# Solution key: detuned loading by a ring reflector

**Problem.** A gain chip is closed by a silicon nitride ring reflector. On which flank of the reflection peak does the mirror's dispersion raise the relaxation frequency, and what is that frequency one half-width from the peak?

**Conventions and premises.** The field is $E(t)e^{i\omega_0 t}$, with $\omega_0$ the lasing frequency, and the mirror is $r(\omega)=|r|e^{-i\varphi}$. With $\tau_{in}$ the round-trip time of the chip, define at $\omega_0$

$$A=\frac{1}{\tau_{in}}\frac{d\varphi}{d\omega},\qquad b=\frac{1}{\tau_{in}}\frac{d\ln|r|}{d\omega}.$$

The chip holds $N$ carriers and $S$ photons. Its gain rate $G(N)$ has slope $G_N>0$ and does not depend on $S$. An excess $\delta N$ adds $\tfrac12(1+i\alpha)G_N\tau_{in}\,\delta N$ to the logarithm of the round-trip field factor, with $\alpha>0$. Both $\delta N$ and $E$ vary slowly, so $\ln r$ is expanded to first order in $\delta\omega=\omega-\omega_0$.

The reference frequency $\omega_{R0}$ belongs to a flat mirror with the same $|r|$ at $\omega_0$ and the same steady photon number $S_0$.

## Wrong attempt (contains a sign error)

The changes in the logarithm of the round-trip factor must sum to zero:

$$\tfrac12(1+i\alpha)G_N\tau_{in}\,\delta N-i(1+A)\tau_{in}\,\delta\omega+b\,\tau_{in}\,\delta\omega=0.\tag{1}$$

Multiply by $E$ and turn frequency into a time derivative. In the second term, $i\,\delta\omega\,E\to\dot E$. In the third term, $\delta\omega\,E\to+i\dot E$. Then

$$(1+A-ib)\,\dot E=\tfrac12(1+i\alpha)G_N\,\delta N\,E,$$

and the real part of $\dot E/E$ leads to

$$\omega_R^2=\omega_{R0}^2\,\frac{1+A-\alpha b}{(1+A)^2+b^2}\qquad\textbf{(wrong)}.$$

This answer places the enhancement at $b<0$, on the short-wavelength (blue) flank.

## Symptom

Take a small slope $b>0$ at fixed $A$. Extra carriers, $\delta N>0$, shift the frequency upward because $\alpha>0$. Since $|r|$ rises with frequency, the mirror then returns more light, and the field must grow faster than at $b=0$. The wrong formula says the opposite: its derivative with respect to $b$ at $b=0$ is $-\alpha\,\omega_{R0}^2/(1+A)^2$.

## Faulty line

The faulty replacement is $\delta\omega\,E\to+i\dot E$. For $E\propto e^{i\,\delta\omega\,t}$ one has $\dot E=i\,\delta\omega\,E$, hence

$$\delta\omega\,E=-i\dot E.$$

The second term of (1) was converted with the correct sign, the third with the opposite one.

## Mended derivation

With the same rule in both terms, (1) gives

$$\frac{\dot E}{E}=\frac{G_N\,\delta N}{2}\,\frac{1+i\alpha}{1+A+ib}.$$

Since $S\propto|E|^2$, the growth rate of $S$ is twice the real part:

$$\frac{\dot S}{S}=F\,G_N\,\delta N,\qquad F=\frac{1+A+\alpha b}{(1+A)^2+b^2}.$$

Let $G_0$ be the steady gain rate and $\gamma$ the carrier damping rate. The linearised equations are

$$\delta\dot S=F\,G_NS_0\,\delta N,\qquad \delta\dot N=-\gamma\,\delta N-G_0\,\delta S.$$

Eliminating $\delta S$ gives

$$\delta\ddot N+\gamma\,\delta\dot N+F\,G_0G_NS_0\,\delta N=0.$$

The undamped natural frequency $\omega_R$ therefore obeys

$$\boxed{\omega_R^2=\omega_{R0}^2\,\frac{1+A+\alpha b}{(1+A)^2+b^2}},\qquad \omega_{R0}^2=G_0G_NS_0.$$

It exceeds $\omega_{R0}$ when $\alpha b>A(1+A)+b^2$. For $A\ge0$ this requires $b>0$: the long-wavelength (red) flank, where reflectivity rises with frequency.

## Size of the error

Model the ring reflector by a single resonance at $\omega_r$ with no other delay:

$$r=\frac{r_p}{1+ix},\qquad x=\frac{\omega-\omega_r}{\kappa}.$$

Here $r_p$ is a constant and $\kappa$ is the half-width at half maximum of $|r|^2$. Differentiating $\ln r$ gives

$$A=\frac{1}{\kappa\tau_{in}(1+x^2)},\qquad b=-\frac{x}{\kappa\tau_{in}(1+x^2)}.$$

The assumed model parameters are $\tau_{in}=$ 10 ps, $\kappa/2\pi=$ 50 GHz, $\alpha=$ 4 and $\omega_{R0}/2\pi=$ 5 GHz. The round-trip phase is set so that the laser runs at $x=-1$ (red flank) or $x=+1$ (blue flank). Then $A=$ 0.159 on both flanks, and $b=\pm$0.159, with the plus sign on the red flank.

| Flank | Wrong $\omega_R/2\pi$ (GHz) | Correct $\omega_R/2\pi$ (GHz) |
|---|---|---|
| Red, $x=-1$ | 3.09 | 5.73 |
| Blue, $x=+1$ | 5.73 | 3.09 |

On the red flank $\alpha b=$ 0.637 exceeds $A(1+A)+b^2=$ 0.210, so the condition for enhancement is met. The slip exchanges the two flanks. It understates the red-flank frequency by 46.1 % and overstates the blue-flank frequency by a factor of 1.85.

At which detunings does the mirror's dispersion raise the relaxation frequency? The plot shows the correct and the wrong $\omega_R/2\pi$ against $x$, with $\tau_{in}=$ 10 ps, $\kappa/2\pi=$ 50 GHz, $\alpha=$ 4 and $\omega_{R0}/2\pi=$ 5 GHz held fixed. The correct curve lies above the flat-mirror value only on the red flank, starting a little away from the peak, and the wrong curve is its mirror image about $x=0$.

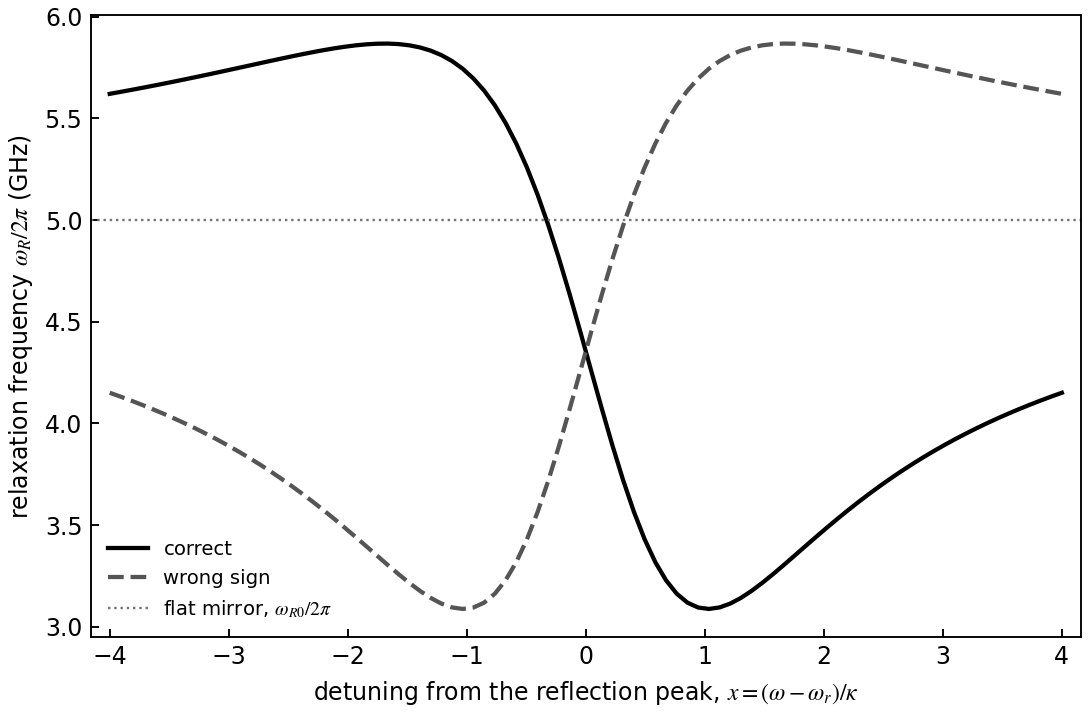

**Answer.** The red flank raises the relaxation frequency, to 5.73 GHz in this model.